# Excluded core in Förster transfer

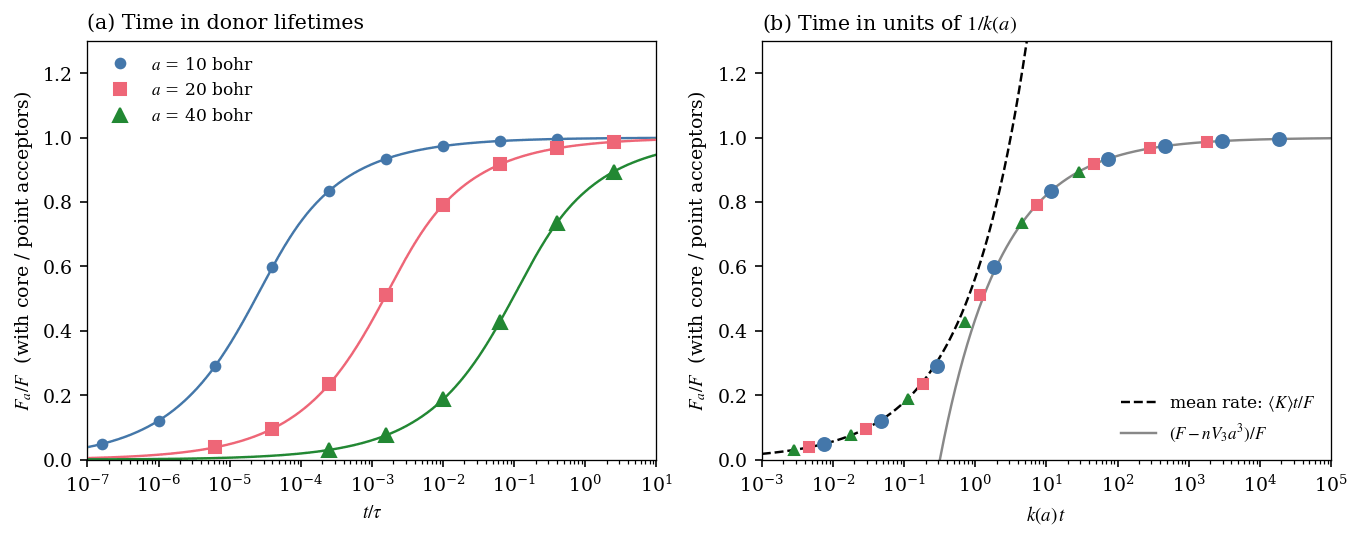

An excited donor can pass its energy to fixed, randomly placed acceptors at a rate $k(R)\propto R^{-6}$. In this model, transfer matches natural decay (lifetime $\tau$) at 60 bohr. Transfer reduces donor survival by a factor $e^{-F}$ for point acceptors, or $e^{-F_a}$ if none can come closer than $a$.

The effect of this empty core is set by the time $1/k(a)$. Doubling $a$ lengthens it $2^6=64$ times, the nearly two-decade step between neighbouring curves in panel (a). In panel (b) the three sets of symbols merge into one sequence.

- **Large effect, $k(a)t<0.01$:** the core removes over nine tenths of $F$. A constant mean transfer rate (dashed) describes this range, but fails once $k(a)t$ passes about 1.
- **Small effect, $k(a)t>100$:** the core removes less than 6% of $F$. It subtracts a fixed amount, proportional to $a^3$, while $F$ keeps growing as $\sqrt t$.

One lifetime is more than ten times $1/k(a)$ for all three cores, so each already subtracts its fixed amount. In panel (a), read the gap between the green curve and 1 at $t=\tau$: about one sixth. Dividing it by $4^3=64$ gives the blue curve's gap, well below 1%.